Hi Nilufar,

Set the core radius to 2.5 bohr for both 6p pseudopotentials, p1/2 and p3/2. You wanted the smallest of the three candidates that keeps the 7p levels within 0.5 mHa, and the dashed red curve shows where the smallest one gets into trouble. The curves come from radial solutions, one for each j, in our screened one-electron model with Z = 80.

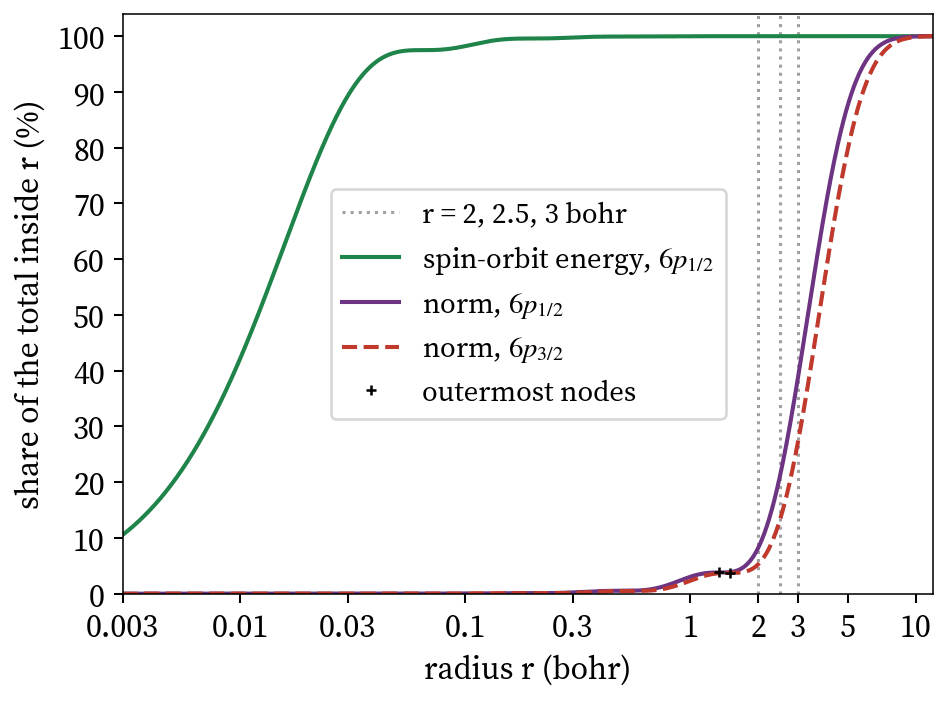

The green curve is flat at all three dotted lines, so spin-orbit coupling doesn't separate the candidates. Nor does the node rule, since both crosses lie to the left of 2 bohr. What differs is how the enclosed norm is made up.

Follow the red curve from its cross to the first dotted line. It gains only about 1.5 points on a plateau of nearly 4, so most of the p3/2 norm inside 2 bohr belongs to the inner lobes. A nodeless, norm-conserving pseudo-orbital must pack all of that into one hump and still join a wave that has barely left its node. Repeat the subtraction at the middle line: the outer lobe now supplies the larger part, and the hump has much less to hide.

The 7p levels, which weren't used in the construction, agree with this:

| core radius (bohr) | 7p1/2 error (mHa) | 7p3/2 error (mHa) |
|---|---|---|
| 2 | 0.75 | 66 |
| 2.5 | 0.14 | 0.26 |
| 3 | 0.12 | 0.13 |

Going to 3 bohr gains little, yet it roughly doubles the share of each 6p orbital that we replace; compare the curves at the last two lines. It would also make the core spheres of two like atoms touch at 6 bohr instead of 5.

For the real atom, keep the procedure rather than the number: plot the norm for each j, start where the outer lobe dominates the enclosed part for both, and check the next p level before fixing the radius.

Best,
Tomasi